# Klemens' arctangent law for the phonon conductivity of an alloy

**Conventions for all problems.** The crystal is an isotropic Debye solid: three acoustic branches share one sound velocity $v$, and $\omega=vq$ holds up to the cutoff $\omega_D=k_B\theta/\hbar$. $V_0$ is the volume per atom, $k$ the phonon thermal conductivity, $k_B$ Boltzmann's constant and $h=2\pi\hbar$ Planck's constant. Frequencies $\omega$ are angular. Atoms of different mass occupy the sites at random and without correlation; force constants are the same everywhere. Each phonon relaxes with a rate $1/\tau$, and the rates of different processes add.

## Problem 1. Scattering by mass disorder (6 points)

Atoms of species $i$ have mass $M_i$ and atomic fraction $c_i$; the mean mass is $\bar M=\sum_i c_iM_i$. Treat the mass deviation as a weak perturbation of an elastic continuum, and show that the relaxation rate is

$$\frac1{\tau_D}=A\omega^4,\qquad A=\frac{V_0\Gamma}{4\pi v^3},\qquad \Gamma=\sum_i c_i\left(1-\frac{M_i}{\bar M}\right)^2 .$$

**Solution.** Let $\Delta M=M_i-\bar M$ at one site. Its equation of motion $(\bar M+\Delta M)\ddot s=f$, with $f$ the elastic force, can be written as

$$\bar M\ddot s=f-\Delta M\,\ddot s .$$

To lowest order in $\Delta M$, the displacement in the last term is that of the incident wave, $s=a\cos\omega t$. The site therefore acts on the uniform crystal as a point force $F\cos\omega t$ with $F=\Delta M\,\omega^2a$.

With equal velocities for all branches, the displacement component along the force obeys

$$\rho\ddot s=\rho v^2\nabla^2s+F\cos(\omega t)\,\delta(\mathbf r),\qquad \rho=\bar M/V_0 .$$

The outgoing solution is

$$s=\frac{F}{4\pi\rho v^2r}\cos\varphi,\qquad \varphi=\omega\left(\frac rv-t\right).$$

Indeed $rs$ depends on $r-vt$ alone, so the wave equation holds for $r>0$. For $r\to0$ the quantity $-4\pi r^2\rho v^2\,\partial_rs$ tends to $F\cos\omega t$, which is the strength of the source.

The radial energy flux is $-\rho v^2\,\dot s\,\partial_rs$. Inserting $s$ gives

$$-\rho v^2\,\dot s\,\partial_r s=\rho v^2\left(\frac{F}{4\pi\rho v^2r}\right)^2\left[\frac{\omega^2}{v}\sin^2\varphi+\frac{\omega}{r}\sin\varphi\cos\varphi\right].$$

Over a period the second term averages to zero and $\sin^2\varphi$ to $1/2$. Multiplication by $4\pi r^2$ gives the radiated power

$$P=\frac{\omega^2F^2}{8\pi\rho v^3}.$$

The incident wave has intensity $I=\tfrac12\rho\omega^2a^2v$. The scattering cross section is

$$\sigma=\frac PI=\frac{(\Delta M)^2\omega^4}{4\pi\rho^2v^4}.$$

Deviations at different sites are uncorrelated and have zero mean, so the interference terms average to zero and the cross sections add. There are $1/V_0$ sites per volume. The scattered flux does not depend on direction, so scattered phonons carry no net heat flux on average, and the full scattering rate is the relaxation rate:

$$\frac1{\tau_D}=\frac{v}{V_0}\langle\sigma\rangle=\frac{\omega^4}{4\pi v^3V_0\rho^2}\sum_ic_i(M_i-\bar M)^2=\frac{V_0\Gamma}{4\pi v^3}\,\omega^4 .$$

The last step used $\rho=\bar M/V_0$.

## Problem 2. The disorder parameter of a binary alloy (2 points)

An alloy contains a fraction $x$ of atoms of mass $M_2$ and a fraction $1-x$ of atoms of mass $M_1$. Find $\Gamma$.

**Solution.** With $\bar M=(1-x)M_1+xM_2$, the deviations are

$$M_1-\bar M=-x(M_2-M_1),\qquad M_2-\bar M=(1-x)(M_2-M_1).$$

Hence

$$\Gamma=\frac{(M_2-M_1)^2}{\bar M^2}\left[(1-x)x^2+x(1-x)^2\right]=x(1-x)\left(\frac{M_2-M_1}{\bar M}\right)^2 .$$

## Problem 3. Conductivity without defects (5 points)

Derive the conductivity integral for $\hbar\omega\ll k_BT$. Evaluate it for umklapp scattering alone, with $1/\tau_U=B\omega^2$, where $B$ is proportional to $T$ and independent of $\omega$.

**Solution.** In a temperature gradient along $z$, the relaxation-time equation gives the deviation of the occupation $N$ from equilibrium as

$$\delta N=-\tau v_z\,\frac{\partial N}{\partial T}\frac{dT}{dz},\qquad v_z=v\cos\vartheta .$$

Each phonon carries the energy $\hbar\omega$ with velocity $v_z$. The average of $\cos^2\vartheta$ over directions is $1/3$, so

$$k=\frac{v^2}{3}\int_0^{\omega_D}D(\omega)\,\hbar\omega\frac{\partial N}{\partial T}\,\tau(\omega)\,d\omega,\qquad D(\omega)=\frac{3\omega^2}{2\pi^2v^3}.$$

$D$ is the density of modes per volume for three branches. For $\hbar\omega\ll k_BT$, $N\approx k_BT/\hbar\omega$, and each mode contributes the heat capacity $k_B$:

$$k=\frac{k_B}{2\pi^2v}\int_0^{\omega_D}\omega^2\tau(\omega)\,d\omega .$$

For umklapp scattering alone $\omega^2\tau=1/B$, and

$$k_0=\frac{k_B\omega_D}{2\pi^2vB}.$$

Equal frequency intervals contribute equally to $k_0$. Since $B\propto T$, $k_0\propto1/T$.

The cutoff also fixes the velocity. Three modes per atom require $V_0\int_0^{\omega_D}D\,d\omega=3$, so

$$\omega_D=v\left(\frac{6\pi^2}{V_0}\right)^{1/3},\qquad v=\frac{k_B\theta}{\hbar}\left(\frac{V_0}{6\pi^2}\right)^{1/3}.$$

## Problem 4. The arctangent law (5 points)

Let umklapp and mass-disorder scattering act together. Show that

$$\frac{k}{k_0}=\frac{\arctan u}{u},\qquad u^2=\frac{\pi^2\theta V_0\Gamma k_0}{hv^2}.$$

**Solution.** The rates add to $1/\tau=B\omega^2+A\omega^4$, so $\omega^2\tau=1/(B+A\omega^2)$. Put $\omega=\omega_Dy$ and $u^2=A\omega_D^2/B$:

$$k=\frac{k_B\omega_D}{2\pi^2vB}\int_0^1\frac{dy}{1+u^2y^2}=k_0\,\frac{\arctan u}{u}.$$

Here $u^2$ is the ratio of the defect rate to the umklapp rate at the cutoff. The result of Problem 3 eliminates $B$:

$$\frac1B=\frac{2\pi^2vk_0}{k_B\omega_D}.$$

Therefore

$$u^2=\frac{V_0\Gamma}{4\pi v^3}\,\omega_D^2\,\frac{2\pi^2vk_0}{k_B\omega_D}=\frac{\pi V_0\Gamma\omega_Dk_0}{2k_Bv^2}.$$

With $\omega_D=k_B\theta/\hbar$ this becomes

$$u^2=\frac{\pi\theta V_0\Gamma k_0}{2\hbar v^2}=\frac{\pi^2\theta V_0\Gamma k_0}{hv^2}.$$

The quantity $k_0$ in $u^2$ is the defect-free conductivity at the same temperature as $k$.

## Problem 5. Limits and temperature dependence (4 points)

Find $k$ for weak and for strong disorder. Then find the local exponent $n=-d\ln k/d\ln T$ at fixed $\theta$, $v$, $V_0$ and $\Gamma$.

**Solution.** For $u\ll1$, $\arctan u=u-u^3/3+\dots$ gives

$$k\approx k_0\left(1-\frac{u^2}{3}\right).$$

For $u\gg1$, $\arctan u\to\pi/2$, and

$$k\to k_\infty=\frac{\pi k_0}{2u}=\frac12\sqrt{\frac{hv^2k_0}{\theta V_0\Gamma}} .$$

Because $\arctan u<\pi/2$ for every finite $u$, $k_\infty$ is an upper bound on $k$.

The ratio $k/k_0$ stays close to 1 for small $u$, then bends down and approaches the strong-disorder limit $k_\infty/k_0=\pi/(2u)$ from below. Both are plotted against $u$ on logarithmic axes; no other parameter enters. The two limiting lines cross at $u=\pi/2$, where the full result is $k/k_0=$ 0.639.

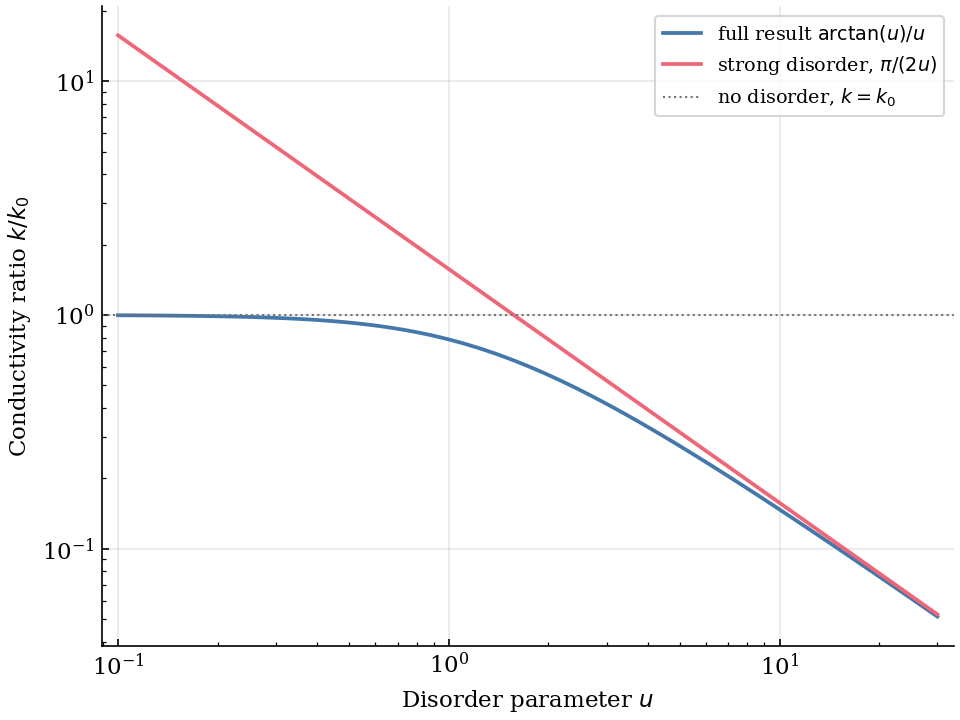

For the exponent, note that $k_0\propto u^2$ at fixed $\Gamma$, so $k\propto u\arctan u$. Hence

$$\frac{d\ln k}{d\ln u}=1+\frac{u}{(1+u^2)\arctan u}.$$

Since $k_0\propto1/T$, $u\propto T^{-1/2}$, and

$$n=\frac12\left[1+\frac{u}{(1+u^2)\arctan u}\right].$$

The exponent falls from 1 at $u\to0$ to $1/2$ at $u\to\infty$. The same $n$ equals $d\ln k/d\ln k_0$, so it also measures how an error in $k_0$ passes into $k$.

## Problem 6. Silicon-germanium at high temperature (7 points)

Calculate $k$ for a model silicon-germanium alloy with 20 percent germanium at 700 K. Use these data.

| Quantity | Silicon | Germanium | Source |
|---|---|---|---|
| Atomic mass (amu) | 28.085 | 72.63 | given |
| Debye temperature (K) | 645 | 373 | compiled values, M. Råsander 2015 |
| Thermal conductivity (W/(m K)) | 130 | 58 | compiled values, Ioffe Institute |

The compiled conductivities have no stated temperature. The model assumes that they refer to 300 K and that umklapp scattering alone limits them. It further assumes a volume per atom of 0.02 nm³, a Debye temperature linear in $x$, and a defect-free thermal resistivity linear in $x$.

**Solution.** The mean mass is 37.0 amu, and Problem 2 gives $\Gamma=$ 0.232.

The Debye temperature follows from

$$\theta=(1-x)\theta_{\rm Si}+x\theta_{\rm Ge},$$

which gives 591 K. The counting condition of Problem 3 then gives $v=$ 5380 m/s.

At the reference temperature $T_r$ the defect-free conductivity is

$$k_0(T_r)=\left[\frac{1-x}{k_{\rm Si}}+\frac{x}{k_{\rm Ge}}\right]^{-1},$$

or 104 W/(m K). The law $k_0\propto1/T$ gives

$$k_0(T)=k_0(T_r)\,\frac{T_r}{T},$$

or 44.6 W/(m K) at 700 K.

Insertion into the result of Problem 4 yields:

| Step | Value |
|---|---|
| $u^2=\pi^2\theta V_0\Gamma k_0/(hv^2)$ | 62.8 |
| $u$ | 7.93 |
| $\arctan u$ | 1.45 |
| $k/k_0$ | 0.182 |
| $k$ | 8.14 W/(m K) |

**The model alloy has $k=$ 8.14 W/(m K).** The strong-disorder bound $k_\infty$ of Problem 5 is 8.84 W/(m K).

In the same model, pure germanium at 700 K has $k_{\rm Ge}T_r/T=$ 24.9 W/(m K), and pure silicon has 55.7 W/(m K). The alloy conducts heat less well than either constituent.

The exponent of Problem 5 is $n=$ 0.543. To first order, a change of 1 percent in the assumed $k_0$ therefore changes $k$ by 0.543 percent.

## Problem 7. Which phonons carry the heat? (4 points)

For the alloy of Problem 6, find the frequency $\omega_h$ below which half of the heat flows, and the mean free path $\Lambda=v\tau$ at that frequency.

**Solution.** The share of the heat flow carried below $\omega=\omega_Dy$ is

$$\frac{\int_0^y dy'/(1+u^2y'^2)}{\int_0^1 dy'/(1+u^2y'^2)}=\frac{\arctan(uy)}{\arctan u}.$$

Setting it to $1/2$ and using the half-angle formula for the tangent gives

$$y_h=\frac{\tan(\tfrac12\arctan u)}{u}=\frac{\sqrt{1+u^2}-1}{u^2}.$$

For $u\to0$ this tends to $1/2$, as the equal contributions in Problem 3 require. For the alloy, $y_h=$ 0.111: disorder shifts the heat flow to low frequencies.

The mean free path is

$$\Lambda_h=\frac{v}{B\omega_h^2(1+u^2y_h^2)},\qquad \omega_h=y_h\omega_D,\qquad B=\frac{k_B\omega_D}{2\pi^2vk_0}.$$

The numbers are $\omega_h=$ 8.60 × 10¹² s⁻¹ and $\Lambda_h=$ 182 nm. Since $\Lambda$ decreases with frequency, half of the heat in the bulk model alloy is carried by phonons with mean free paths longer than $\Lambda_h$.

## Problem 8. Test of the classical heat capacity (4 points)

Problem 3 assigned the heat capacity $k_B$ to every mode. Keep $A$ and $B$ fixed, use the Bose-Einstein heat capacity instead, and find the relative reduction of $k$ in the alloy of Problem 6.

**Solution.** With $z=\hbar\omega/k_BT=\theta y/T$, the heat capacity of a mode in units of $k_B$ is

$$C(z)=\frac{z^2e^z}{(e^z-1)^2}=\left[\frac{z/2}{\sinh(z/2)}\right]^2=1-\frac{z^2}{12}+\dots$$

It decreases from 1 at zero frequency to 0.943 at the cutoff. The reduction of $k$ is the average of $1-C$ with the weight $1/(1+u^2y^2)$. To leading order it needs

$$\langle y^2\rangle=\frac{\int_0^1y^2\,dy/(1+u^2y^2)}{\int_0^1dy/(1+u^2y^2)}=\frac1{u^2}\left(\frac{u}{\arctan u}-1\right),$$

and therefore

$$\frac{\Delta k}{k}\approx\frac{\theta^2}{12T^2u^2}\left(\frac{u}{\arctan u}-1\right).$$

This formula gives 0.423 percent; numerical integration with the full $C(z)$ gives 0.418 percent. The reduction is smaller than $1-C$ at the cutoff, because it is an average of $1-C$ over all frequencies and $1-C$ is largest at the cutoff.